# Name the regions, choose the cavity

A model laser has one light mode, exactly resonant with identical atoms. Its averaged equations give two pump thresholds: the solid black and blue curves. Ignore the two approximations.

Moving straight up raises the pump at fixed decay rates. Match three regions (below black, between black and blue, above blue) to these states: **steady light**, **dark**, **steady light that small disturbances destroy**.

Then choose $\kappa$ from 3, 5, 10 and 16 ns⁻¹. The light must withstand small disturbances at every reachable pump, and lasing should start at the lowest possible pump.

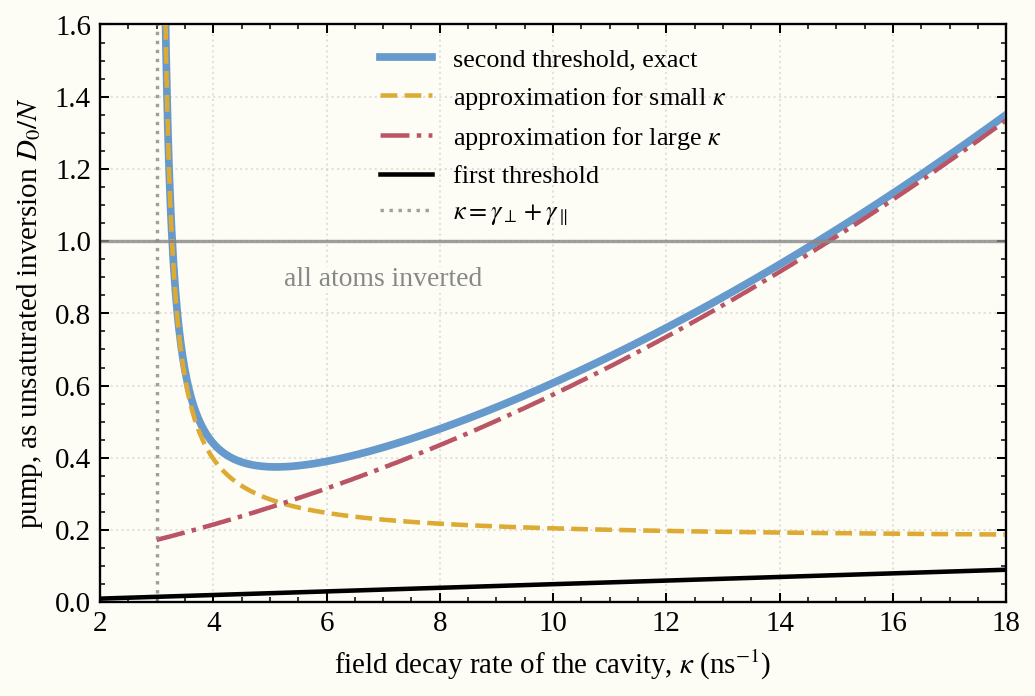

## Reasoning

Black rises in proportion to $\kappa$: a leakier cavity needs more gain to start lasing. Below it, the laser is dark.

The instability requires the field to decay faster than $\gamma_\perp+\gamma_\parallel$, the summed decay rates of the atoms' polarization and inversion. So left of the dotted line, all light above black is steady. From there you can slide into the strip between black and blue without crossing a threshold: that strip is steady too. Crossing blue brings the instability.

Now climb from each candidate $\kappa$ to the grey ceiling. Two climbs meet blue on the way; 3 and 16 don't. Black decides between these: lasing starts at a pump $16/3\approx5.3$ times lower for **$\kappa=3$ ns⁻¹**.